# Nordheim resistivity of a mixed disilicide film: solution key

**Problem.** In a film Mo$_{1-x}$W$_x$Si$_2$, W replaces Mo at random on the metal sublattice. Find the added resistivity, its limits and crossovers, and evaluate a model film.

**Premises and conventions.**

- Site occupations are independent, and the silicon sublattice is fully ordered.
- Carriers are plane waves in one parabolic band with mass $m$, two spin states and a spherical Fermi surface of radius $k_F$.
- $\Omega$ is the volume per metal site. The W potential minus the Mo potential has the integral $U\Omega$, so $U$ is an energy.
- $m$, $k_F$, $\Omega$ and $U$ do not depend on $x$.
- Scattering is elastic and conserves spin. SI units are used, and $e$ is the elementary charge.

## Part 1. The added resistivity

Let $c_j=1$ for W on site $j$ and $c_j=0$ for Mo. The mean potential is periodic and belongs to the band. The remainder is proportional to $c_j-x$, with zero mean and variance

$$(1-x)(0-x)^2+x(1-x)^2=x(1-x).$$

Independent sites have no cross terms, so their squared matrix elements add. For a contact potential, the Born transport rate is

$$\frac1\tau=\frac{2\pi}{\hbar}\,x(1-x)\,\Omega U^2\int\frac{d^3k'}{(2\pi)^3}\,\delta(E_F-E_{k'})(1-\cos\theta).$$

The cosine averages to zero. The integral is therefore the density of states per spin and volume, $g=mk_F/(2\pi^2\hbar^2)$. With $n=k_F^3/(3\pi^2)$ and $\rho_d=m/(ne^2\tau)$,

$$\boxed{\rho_d=Cx(1-x),\qquad C=\frac{3\pi m^2\Omega U^2}{\hbar^3e^2k_F^2}}$$

Since $C$ does not depend on $x$, the added part peaks at $x=1/2$ with the value $C/4$.

## Part 2. Dimensional analysis

The quantity $\hbar/(e^2k_F)$ is a resistivity. The remaining inputs form two dimensionless groups,

$$u=\frac{mU}{\hbar^2k_F^2},\qquad w=\Omega k_F^3.$$

Dimensions give $C=(\hbar/e^2k_F)\,\Phi(u,w)$. Part 1 fixes the function: $\Phi=3\pi wu^2$.

## Part 3. Composition

Near $x=0$, $\rho_d=Cx(1-x)$ has the tangent $Cx$ and the relative correction $-x$. Near the other end, replace $x$ by $1-x$. About the middle,

$$\rho_d=\frac C4-C\left(x-\frac12\right)^2.$$

The dilute tangent meets the level $C/4$ at $x=1/4$. This marks the crossover; there $\rho_d=3C/16$.

## Part 4. Strength of the site potential

Consider one W atom in the Mo compound, the limit $x\to0$. Let $U$ act on one local state whose retarded Green function at $E_F$ is $-i\pi\Omega g$; its real part is zero by premise. Summing repeated scattering replaces $U$ by

$$t=\frac{U}{1+i\eta},\qquad \eta=\pi\Omega gU=\frac{mk_F\Omega U}{2\pi\hbar^2}=\frac{wu}{2\pi},$$

where $U>0$ is taken. The initial slope becomes

$$S=\left.\frac{d\rho_d}{dx}\right|_{x=0}=\frac{C}{1+\eta^2}.$$

For small $\eta$, $S=C(1-\eta^2+\dots)$, which recovers the Born result. For large $\eta$,

$$S=\frac{12\pi^3\hbar}{e^2k_F^4\Omega}\left(1-\frac1{\eta^2}+\dots\right).$$

The two leading forms cross at $\eta=1$. Each parameter enters $\eta$ linearly, so with the others fixed its crossover lies at its present value divided by $\eta$.

| Parameter varied | Small: $S$ scales as | Large: $S$ scales as | Crossover |
|---|---|---|---|
| $U$ | $U^2$ | $U^0$ | $2\pi\hbar^2/(mk_F\Omega)$ |
| $m$ | $m^2$ | $m^0$ | $2\pi\hbar^2/(k_F\Omega U)$ |
| $\Omega$ | $\Omega$ | $\Omega^{-1}$ | $2\pi\hbar^2/(mk_FU)$ |
| $k_F$ | $k_F^{-2}$ | $k_F^{-4}$ | $2\pi\hbar^2/(m\Omega U)$ |

The relative corrections are $-\eta^2$ on the small side and $-1/\eta^2$ on the large side in every row.

## Part 5. Range of the site potential

Return to the Born approximation and give the potential difference a Gaussian profile proportional to $e^{-r^2/2a^2}$, with its integral $U\Omega$ kept fixed. Its Fourier transform is $U\Omega e^{-q^2a^2/2}$. With $v=1-\cos\theta$, $q^2=2k_F^2v$ and $s=k_Fa$, the coefficient becomes $CF(s)$, where

$$F(s)=\frac12\int_0^2v\,e^{-2s^2v}\,dv=\frac{1-(1+4s^2)e^{-4s^2}}{8s^4}.$$

- Small $s$: $F=1-\frac83s^2+\dots$
- Large $s$: $F=\frac{1}{8s^4}\left[1-(1+4s^2)e^{-4s^2}\right]$, whose leading form is $1/(8s^4)$. The bracket gives its correction.

The leading forms cross at $s=2^{-3/4}$. At large $s$ the coefficient scales as $k_F^{-6}a^{-4}$.

## Part 6. Background resistivity

Let a second isotropic scattering rate add to the first, and let its resistivity interpolate linearly between $\rho_A$ at $x=0$ and $\rho_B$ at $x=1$. With $\Delta=\rho_B-\rho_A$,

$$\rho(x)=\rho_A+\Delta x+Cx(1-x).$$

Setting the derivative to zero gives

$$x_*=\frac12+\frac{\Delta}{2C},\qquad \rho(x_*)=\frac{\rho_A+\rho_B}{2}+\frac C4+\frac{\Delta^2}{4C}.$$

For $C\gg|\Delta|$ the peak of the total approaches $x=1/2$, with leading shift $\Delta/(2C)$. For $C<|\Delta|$ there is no interior maximum, and $\rho$ is the straight line plus the correction $Cx(1-x)$. The crossover is $C=|\Delta|$.

Disorder equals background where $Cx(1-x)=\rho_A+\Delta x$, hence

$$x_\pm=\frac{C-\Delta\pm\sqrt{(C-\Delta)^2-4C\rho_A}}{2C}.$$

Two such compositions exist for $C>(\sqrt{\rho_A}+\sqrt{\rho_B})^2$. Disorder exceeds the background between them.

## Part 7. Numbers for the model film

The film has thickness 50 nm. The model parameters are assumed: $U=$ 0.4 eV, $\Omega=$ 0.04 nm³, $k_F=$ 10 nm⁻¹, $m/m_e=$ 1, $\rho_A=$ 6 µΩ cm and $\rho_B=$ 10 µΩ cm. The results belong to this model.

| Quantity | Value |
|---|---|
| $C$ | 42.7 µΩ cm |
| Added peak $C/4$ | 10.7 µΩ cm |
| $\eta$ | 0.334 |
| Crossover in $U$ | 1.20 eV |
| Initial slope $S$ | 38.4 µΩ cm |
| Composition $x_*$ of the total maximum | 0.547 |
| Total maximum $\rho(x_*)$ | 18.8 µΩ cm |
| $x_-$ and $x_+$ | 0.199 and 0.708 |

Here $C$ and the rows for the total use the Born contact form; $S$ includes repeated scattering. Since $\eta<1$, the model lies on the small side of the crossover in $U$. The threshold $(\sqrt{\rho_A}+\sqrt{\rho_B})^2$ is 31.5 µΩ cm. It lies below $C$, so the disorder-dominated interval exists.

The total resistivity peaks at $x_*=$ 0.547, on the W-rich side of the disorder maximum at $x=1/2$, because the background rises with $x$. The plot shows the total and its two parts against composition in the Born contact form, with $C=$ 42.7 µΩ cm, $\rho_A=$ 6 µΩ cm and $\rho_B=$ 10 µΩ cm held fixed. The disorder curve crosses the background at $x_-=$ 0.199 and $x_+=$ 0.708 and lies above it between them.

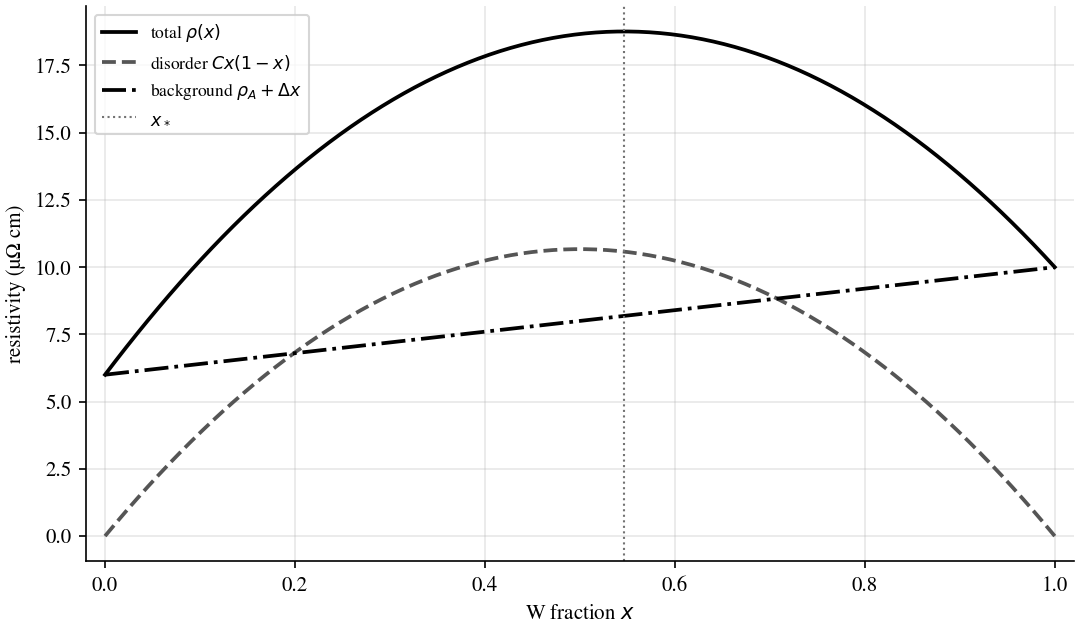

For an assumed range $a=$ 0.02 nm, $s=$ 0.200 and $F=$ 0.899; the small-$s$ form gives 0.893. The crossover range is 0.0595 nm.

For a uniform film without surface scattering, the sheet resistance is $\rho/d$, with $d$ the thickness. In the Born contact form, disorder adds at most $C/(4d)=$ 2.13 Ω per square, at $x=1/2$.

**Final result.** $\rho_d=Cx(1-x)$ peaks at $x=1/2$, while unequal end-member resistivities move the maximum of the total to $x_*=1/2+\Delta/(2C)$ when $|\Delta|<C$.